## Partial-charge prediction of the hydrolysis ratio

An aqueous metal cation $\mathrm{M}^{z+}$ with $N$ water ligands can lose protons to the solution:

$$
[\mathrm{M(OH_2)}_N]^{z+} + h\,\mathrm{H_2O} \;\longrightarrow\; [\mathrm{M(OH)}_h(\mathrm{OH_2})_{N-h}]^{(z-h)+} + h\,\mathrm{H_3O^+}.
$$

The number $h$ of hydroxide ligands per metal atom is the hydrolysis ratio. For a given $z$, it fixes the charge $z-h$ per metal atom. The partial-charge model predicts $h$ from the electronegativities of the atoms and the pH.

### Premises and conventions

Charges are in units of the elementary charge. Electronegativities are dimensionless numbers on one common scale. The symbol $\chi_i$ denotes the electronegativity of the neutral atom $i$, and $\delta_i$ its partial charge, positive when the atom has lost electron density.

1. **Atomic energy.** On the dimensionless energy scale that belongs to $\chi$, charging atom $i$ costs
$$
E_i(\delta_i)=\chi_i\delta_i+\tfrac12\,\kappa\sqrt{\chi_i}\,\delta_i^2 ,\qquad \kappa>0,\ \chi_i>0 .
$$
The constant $\kappa$ is the same for all atoms. The energy of a species is the sum of its atomic terms.

2. **Charge conservation.** The partial charges in a species add up to its total charge.

3. **Aqueous proton.** The solution is a reservoir of fixed pH with electronegativity $\chi_p(\mathrm{pH})$. At pH 0 this is the electronegativity of $\mathrm{H_5O_2^+}$, at the neutral point $\mathrm{pH}_n$ it is that of $\mathrm{H_2O}$, and between these points it is linear in pH.

4. **Hydrolysis equilibrium.** Proton exchange has brought the complexes to the electronegativity $\chi_p$ of the solution. All complexes have the same $z$ and $N$ and contain aquo and hydroxo ligands, so $0\le h\le N$.

5. **Mean composition.** The ratio $h$ is an average over a large set of complexes. Electronegativity is equalized over the whole set, and charge is conserved for the set as a whole. Hence $h$ need not be an integer.

### Step 1: the partial charge at a common electronegativity

Let a species have total charge $Z$. Its partial charges minimize $\sum_i E_i$ subject to $\sum_i\delta_i=Z$. With a Lagrange multiplier $\chi$, the condition for a stationary point is

$$
\frac{\partial}{\partial\delta_i}\Big[\sum_j E_j-\chi\Big(\sum_j\delta_j-Z\Big)\Big]
=\chi_i+\kappa\sqrt{\chi_i}\,\delta_i-\chi=0 .
$$

The derivative $\partial E_i/\partial\delta_i$ is the energy cost per unit of electron density removed, that is, the electronegativity of the charged atom. The condition says that this quantity has the same value $\chi$ on every atom. Solving for the charge gives

$$
\delta_i=\frac{\chi-\chi_i}{\kappa\sqrt{\chi_i}} .
\tag{1}
$$

The second derivatives $\kappa\sqrt{\chi_i}$ are positive, so the energy is strictly convex and the stationary point is its unique minimum. By equation (1), an atom's partial charge depends on its own $\chi_i$ and on $\chi$. All oxygen atoms in a species therefore carry the same charge $\delta_\mathrm{O}$, and all hydrogen atoms the same charge $\delta_\mathrm{H}$, whether they belong to water or to hydroxide.

### Step 2: the electronegativity of a species

Inserting equation (1) into $\sum_i\delta_i=Z$ and multiplying by $\kappa$ gives

$$
\chi\sum_i\frac{1}{\sqrt{\chi_i}}-\sum_i\sqrt{\chi_i}=\kappa Z ,
$$

and therefore

$$
\chi=\frac{\sum_i\sqrt{\chi_i}+\kappa Z}{\sum_i 1/\sqrt{\chi_i}} .
\tag{2}
$$

For the two reference species of premise 3, counting atoms and charge gives

$$
\chi_a\equiv\chi(\mathrm{H_5O_2^+})=
\frac{5\sqrt{\chi_\mathrm{H}}+2\sqrt{\chi_\mathrm{O}}+\kappa}
{5/\sqrt{\chi_\mathrm{H}}+2/\sqrt{\chi_\mathrm{O}}},
\qquad
\chi_w\equiv\chi(\mathrm{H_2O})=
\frac{2\sqrt{\chi_\mathrm{H}}+\sqrt{\chi_\mathrm{O}}}
{2/\sqrt{\chi_\mathrm{H}}+1/\sqrt{\chi_\mathrm{O}}} .
$$

The straight line through these two points is

$$
\chi_p(\mathrm{pH})=\chi_a-(\chi_a-\chi_w)\,\frac{\mathrm{pH}}{\mathrm{pH}_n},
\qquad 0\le \mathrm{pH}\le \mathrm{pH}_n .
\tag{3}
$$

### Step 3: charge balance of the complexes

A complex with $h_j$ hydroxide ligands contains one metal atom and $N$ oxygen atoms. Its hydroxides contribute $h_j$ hydrogen atoms and its water ligands contribute $2(N-h_j)$, which makes

$$
h_j+2(N-h_j)=2N-h_j
$$

hydrogen atoms. Each proton lost lowers the formal charge by one, so that charge is $z-h_j$.

By premises 4 and 5, equation (1) holds throughout the set with $\chi=\chi_p$. For $n$ complexes, conservation of the total charge reads

$$
\sum_{j=1}^{n}\big[\delta_\mathrm{M}+N\delta_\mathrm{O}+(2N-h_j)\delta_\mathrm{H}\big]
=\sum_{j=1}^{n}(z-h_j).
$$

The partial charges are the same in every term. Division by $n$, with $h=n^{-1}\sum_j h_j$, gives

$$
\delta_\mathrm{M}+N\delta_\mathrm{O}+(2N-h)\delta_\mathrm{H}=z-h .
\tag{4}
$$

### Step 4: the hydrolysis ratio

In equation (4), $h$ occurs on the left through the missing hydrogen atoms and on the right through the reduced charge. Collecting both terms on the left gives

$$
h-h\,\delta_\mathrm{H}=z-\delta_\mathrm{M}-N\delta_\mathrm{O}-2N\delta_\mathrm{H}.
$$

For $\delta_\mathrm{H}<1$ the factor $1-\delta_\mathrm{H}$ is positive and can be divided out:

$$
\boxed{\,h=\frac{z-\delta_\mathrm{M}-N\delta_\mathrm{O}-2N\delta_\mathrm{H}}{1-\delta_\mathrm{H}}\,},
\qquad
\delta_i=\frac{\chi_p(\mathrm{pH})-\chi_i}{\kappa\sqrt{\chi_i}} .
\tag{5}
$$

Equation (4) is linear in $h$ with a nonzero coefficient, so this solution is unique. It is a composition of the assumed kind if it satisfies $0\le h\le N$.

Multiplying numerator and denominator by $\kappa$ and inserting the partial charges gives the explicit form

$$
h=\frac{\kappa z+\sqrt{\chi_\mathrm{M}}+N\sqrt{\chi_\mathrm{O}}+2N\sqrt{\chi_\mathrm{H}}
-\chi_p\left(\dfrac{1}{\sqrt{\chi_\mathrm{M}}}+\dfrac{N}{\sqrt{\chi_\mathrm{O}}}+\dfrac{2N}{\sqrt{\chi_\mathrm{H}}}\right)}
{\kappa+\sqrt{\chi_\mathrm{H}}-\chi_p/\sqrt{\chi_\mathrm{H}}} .
\tag{6}
$$

### Step 5: when hydrolysis begins

Let $\chi_c(h)$ be the electronegativity that equation (2) assigns to a complex of composition $h$ with its full formal charge $z-h$:

$$
\chi_c(h)=\frac{\sqrt{\chi_\mathrm{M}}+N\sqrt{\chi_\mathrm{O}}+(2N-h)\sqrt{\chi_\mathrm{H}}+\kappa(z-h)}
{1/\sqrt{\chi_\mathrm{M}}+N/\sqrt{\chi_\mathrm{O}}+(2N-h)/\sqrt{\chi_\mathrm{H}}} .
\tag{7}
$$

The numerator of equation (6) vanishes at $\chi_p=\chi_c(0)$ and decreases as $\chi_p$ increases. With a positive denominator, it follows that

$$
h>0\quad\Longleftrightarrow\quad \chi_p(\mathrm{pH})<\chi_c(0).
$$

The model thus predicts hydrolysis when the unhydrolysed aquo ion is more electronegative than the solution.

### Step 6: dependence on pH and on the metal

Differentiate equation (4) with respect to $\chi_p$ at fixed $z$, $N$ and $\chi_i$. Equation (1) gives $\mathrm d\delta_i/\mathrm d\chi_p=1/(\kappa\sqrt{\chi_i})$, so

$$
\frac{B}{\kappa}-\delta_\mathrm{H}\frac{\mathrm dh}{\mathrm d\chi_p}=-\frac{\mathrm dh}{\mathrm d\chi_p},
\qquad
B=\frac{1}{\sqrt{\chi_\mathrm{M}}}+\frac{N}{\sqrt{\chi_\mathrm{O}}}+\frac{2N-h}{\sqrt{\chi_\mathrm{H}}} .
$$

Solving for the derivative gives

$$
\frac{\mathrm dh}{\mathrm d\chi_p}=-\frac{B}{\kappa(1-\delta_\mathrm{H})} .
$$

For $0\le h\le N$ and $\delta_\mathrm{H}<1$, both $B$ and the denominator are positive, so the derivative is negative. The chain rule with equation (3) then yields

$$
\frac{\mathrm dh}{\mathrm d\,\mathrm{pH}}
=\frac{B}{\kappa(1-\delta_\mathrm{H})}\,\frac{\chi_a-\chi_w}{\mathrm{pH}_n} .
\tag{8}
$$

If $\chi_a>\chi_w$, raising the pH increases hydrolysis.

The metal's electronegativity enters equation (5) through $\delta_\mathrm{M}$ alone. Writing $\kappa\delta_\mathrm{M}=\chi_p\chi_\mathrm{M}^{-1/2}-\chi_\mathrm{M}^{1/2}$ and differentiating at fixed $\chi_p$ gives

$$
\frac{\partial\delta_\mathrm{M}}{\partial\chi_\mathrm{M}}
=-\frac{\chi_p+\chi_\mathrm{M}}{2\kappa\chi_\mathrm{M}^{3/2}},
\qquad
\frac{\partial h}{\partial\chi_\mathrm{M}}
=\frac{\chi_p+\chi_\mathrm{M}}{2\kappa\chi_\mathrm{M}^{3/2}(1-\delta_\mathrm{H})}>0 .
\tag{9}
$$

At fixed charge, coordination number and pH, a more electronegative metal keeps less positive charge, and equation (5) gives a larger $h$.

### Numerical illustration: Hf(IV) with eight water ligands at pH 1

The given data are $z=4$, $N=8$ and pH 1. The model parameters are assumed: $\chi_\mathrm{Hf}=$ 1.3, $\chi_\mathrm{O}=$ 3.5, $\chi_\mathrm{H}=$ 2.1, $\kappa=$ 1.36 and $\mathrm{pH}_n=$ 7. The results below belong to this parametrized model.

Equation (2) gives $\chi_a=$ 2.732 and $\chi_w=$ 2.491. Equation (3) then gives $\chi_p=$ 2.698 at pH 1. The partial charges follow from equation (1):

| Atom | Partial charge | Atoms per complex |
|---|---:|---:|
| Hf | 0.9013 | 1 |
| O | −0.3154 | 8 |
| H | 0.3032 | $16-h$ |

The numerator of equation (5) is 0.7697 and its denominator is 0.6968. The hydrolysis ratio is therefore

$h=$ **1.10**,

and the mean charge per complex is $z-h=$ 2.90.

The result lies between 0 and 8, as premise 4 requires. Equation (7) gives $\chi_c(0)=$ 2.762 for the aquo ion, which exceeds $\chi_p$, so the criterion of Step 5 also predicts hydrolysis. For the compositions with one and two hydroxides it gives $\chi_c(1)=$ 2.704 and $\chi_c(2)=$ 2.640. The electronegativity of the solution lies between these two values, in agreement with a mean $h$ between 1 and 2. If the set contains these two compositions alone, with a fraction $f$ of the dihydroxo complex, then $h=(1-f)+2f$. Hence $f=h-1=$ 0.10, and the set consists mainly of $[\mathrm{Hf(OH)(OH_2)_7}]^{3+}$.

Equation (8) gives a slope of 0.561 hydroxides per metal atom and pH unit at pH 1. Equation (9) gives $\partial h/\partial\chi_\mathrm{Hf}=$ 1.42, which measures how strongly the prediction responds to the assumed electronegativity of hafnium.

The hydrolysis ratio $h$ is plotted against pH for hafnium and for two assumed, higher values of $\chi_\mathrm{M}$, with $z=4$, $N=8$, $\chi_\mathrm{O}=$ 3.5, $\chi_\mathrm{H}=$ 2.1, $\kappa=$ 1.36 and $\mathrm{pH}_n=$ 7 held fixed. For hafnium it rises from 0.53 at pH 0 to 4.0 at the neutral point. The curves of the more electronegative metals lie higher over the whole range.

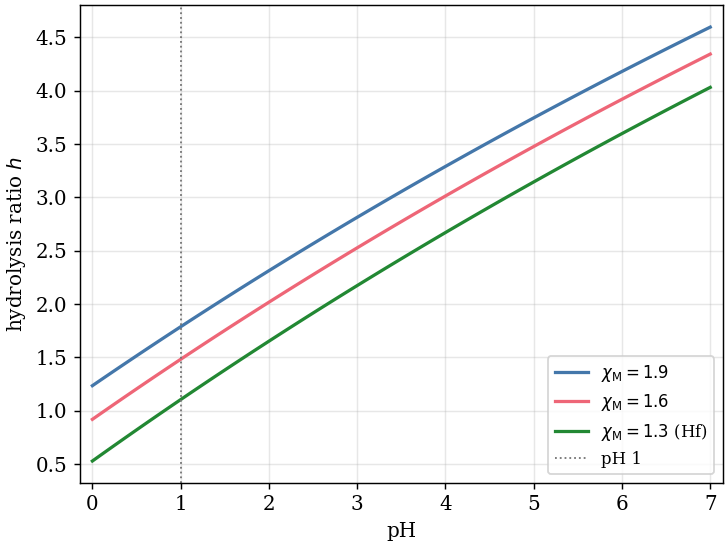

